Distributed injection in a hot-wall LPCVD tube: a wrong attempt and its repair

THE PROBLEM

A hot-wall tube for low-pressure chemical vapour deposition (LPCVD) holds a uniform load of wafers from z = 0 to z = L. Gas enters at z = 0, and an injector adds more along the load, at total molar rate q per unit length and with precursor mole fraction y. We want the q that keeps the precursor mole fraction x in the tube at a target value x₀. The first attempt below is wrong; try to find where it fails.

The premises are these. The state is steady, and temperature and pressure are uniform. The gas moves in plug flow: its composition is uniform over each cross-section, and there is no axial diffusion. The total molar flow is F(z). At the inlet F = F₀ and x = x₀, with 0 < x₀ < 1. The load consumes s moles of precursor per unit length and time, and each mole consumed forms n moles of gas.

The supply is 1 percent phosphine in silane, with silane as the controlling precursor. The reaction SiH₄ → Si + 2H₂ gives n = 2, and phosphine is counted as a nonreacting gas in the mole balances. We take the growth rate to be proportional to s and assume the rate law s = kx, writing s₀ = kx₀ for its value at the target. The assumed parameters are k = 2 × 10⁻⁵ mol/(m s), L = 1 m and F₀ = 4 × 10⁻⁵ mol/s. The numerical results belong to this model.

THE WRONG ATTEMPT

Line 1. Feed the undiluted mixture to the inlet, so that x₀ = 0.99. Feed the same mixture to the injector, y = x₀, reasoning that gas of the target composition will maintain the target composition.

Line 2. Replace the silane as fast as it is consumed: qy = s₀.

Line 3 (wrong answer). Then q = kx₀/y = k = 2.00 × 10⁻⁵ mol/(m s) keeps x at 0.99, and every wafer grows at the same rate.

Stop and predict: if Line 3 were true, what would leave the far end of the load? Count the hydrogen as well as the silane.

THE SYMPTOM

Suppose that x = x₀ everywhere, so that s = s₀ everywhere. The silane flow leaving the load is then

F₀x₀ + (qy − s₀)L.

Each mole of silane consumed is replaced by two moles of hydrogen, a net gain of one mole, so the total flow leaving is

F₀ + (q + s₀)L.

The ratio of these flows is the outlet mole fraction. With the q of Line 3 it is 0.496, although we began by supposing 0.99. The answer contradicts its own premise.

Stop and predict: can a larger q remove the contradiction?

Keep y = x₀, leave q free, and subtract the ratio from x₀. The terms in q cancel from the numerator, leaving

x₀ − x(L) = s₀L(1 + x₀)/[F₀ + (q + s₀)L].   (1)

A constant mole fraction requires the left side to vanish, but the right side is positive for every finite q ≥ 0. This is the telltale symptom: more injection shrinks the mismatch, and no setting of the flow removes it.

THE FAULTY LINE

Stop and predict: which line must change before a solution can exist?

Line 2 is unsound, because it fixes the silane flow Fx when the goal is to fix the fraction x. But equation (1) covers every q, so no replacement for Line 2 can rescue the attempt. Line 2 merely hides the impossibility by producing a number.

The fatal choice is Line 1, injected gas no richer than the target. The reaction lowers x by removing silane and by adding hydrogen. Mixing in gas that has the same fraction as the tube leaves x unchanged, so it offsets neither effect.

THE MENDED DERIVATION

Leave y and n general, and write two balances on a thin slice of the tube. The precursor is supplied at qy and consumed at s:

d(Fx)/dz = qy − s.   (2)

The total flow gains q from the injector and a net (n − 1)s from the reaction:

dF/dz = q + (n − 1)s.   (3)

Stop and predict: when these are combined into an equation for x, what multiplies q?

Expand the left side of (2) as F dx/dz + x dF/dz and substitute (3):

F dx/dz = q(y − x) − s[1 + (n − 1)x].   (4)

The factor is y − x, the excess richness of the injected gas over the gas already present. In the loss term, the 1 comes from the removal of precursor and (n − 1)x from the change in the number of moles.

Setting dx/dz = 0 at x = x₀ gives the injection rate:

q = s₀[1 + (n − 1)x₀]/(y − x₀), with y > x₀.   (5)

The load is uniform and isothermal, so s₀ and hence q are the same at every z. With this q, the constant x = x₀ satisfies both (4) and the inlet condition, and it is therefore the profile in the tube.

The condition y > x₀ follows from the signs. The bracket equals (1 − x₀) + nx₀, which is positive. For y = x₀, equation (4) would require zero to equal a positive loss. For y < x₀, the formula returns a negative q, which is no injection. Reading it as suction does not help: withdrawn gas has the local fraction x, so the term q(y − x) vanishes and the loss remains.

THE SIZE OF THE ERROR

Stop and predict: with the wrong flow actually applied, will the outlet fraction lie above or below the 0.496 found in the consistency check?

That check held s at s₀, whereas s = kx falls as the silane is depleted. To include this, put q = k, y = x₀, n = 2 and s = kx into (2) and (3):

d(Fx)/dz = k(y − x),
dF/dz = k(1 + x).

Their sum is d[F(1 + x)]/dz = k(1 + y), a constant. With g = 1 + kz/F₀, integration from the inlet gives

F(1 + x) = (1 + y)F₀g.

Multiplying the total balance by F now gives F dF/dz = k(1 + y)F₀g, which integrates to

F² = F₀²[(1 + y)g² − y].

Eliminating F between the last two results yields

x = (1 + y)g/√[(1 + y)g² − y] − 1.   (6)

At mid-load x = 0.709, and at the outlet x = 0.598. The outlet value lies above that of the check, because the depleted gas reacts more slowly. Since the growth rate is proportional to x, it is 28.4 percent below the inlet rate at mid-load and 39.6 percent below it at the last wafer. The wrong attempt promised no fall at all.

TWO DESIGNS THAT WORK

Stop and predict: the inequality y > x₀ can be met by moving either side. What does each choice cost?

The first choice keeps x₀ = 0.99 and injects pure silane, y = 1. Equation (5) gives q = 199 s₀ = 0.00394 mol/(m s). This injector adds no phosphine, so the phosphine fraction varies as 1/F and falls by a factor of 100 along the load.

The second choice keeps the supplied mixture in the injector, y = 0.99, and dilutes the inlet gas with hydrogen to a lower x₀, at the same total flow F₀. The share of the supplied silane that is deposited is

η = s₀L/(F₀x₀ + qyL).

For three chosen targets, equation (5) gives:

x₀ = 0.50: q = 3.06 s₀ = 3.06 × 10⁻⁵ mol/(m s), η = 19.9 percent
x₀ = 0.80: q = 9.47 s₀ = 1.52 × 10⁻⁴ mol/(m s), η = 8.79 percent
x₀ = 0.95: q = 48.75 s₀ = 9.26 × 10⁻⁴ mol/(m s), η = 1.99 percent

Each of these gives a uniform growth rate proportional to x₀, so faster growth is paid for with a smaller deposited share. As x₀ approaches y from below, q grows without bound and η tends to zero. Line 1 placed the design on this pole of equation (5).

The required injection climbs ever more steeply as the target nears the injected fraction, as the curve of $q/s_0$ against $x_0$ shows for $y$ = 0.99 and $n = 2$, with the three designs marked on it. The horizontal line is the rule of Line 2, $q/s_0 = 1/y$, which only replaces the silane consumed. It meets equation (5) in the dilute limit $x_0 \to 0$ and supplies too little gas at every higher target.

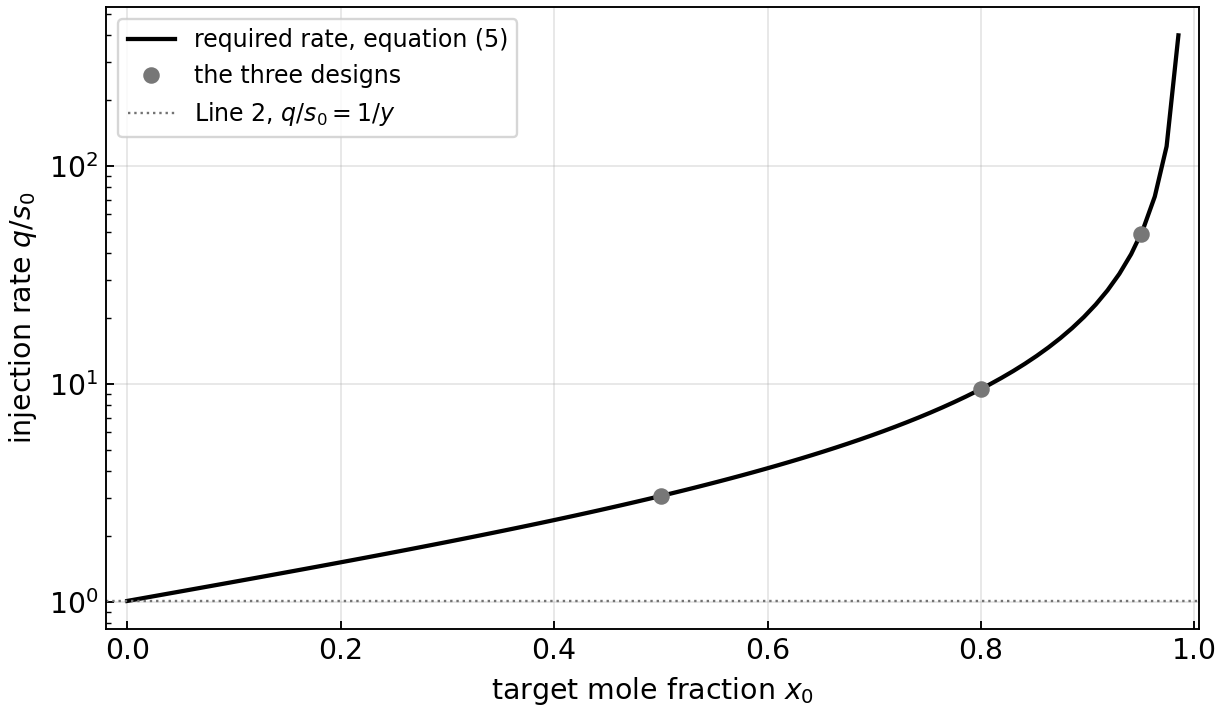

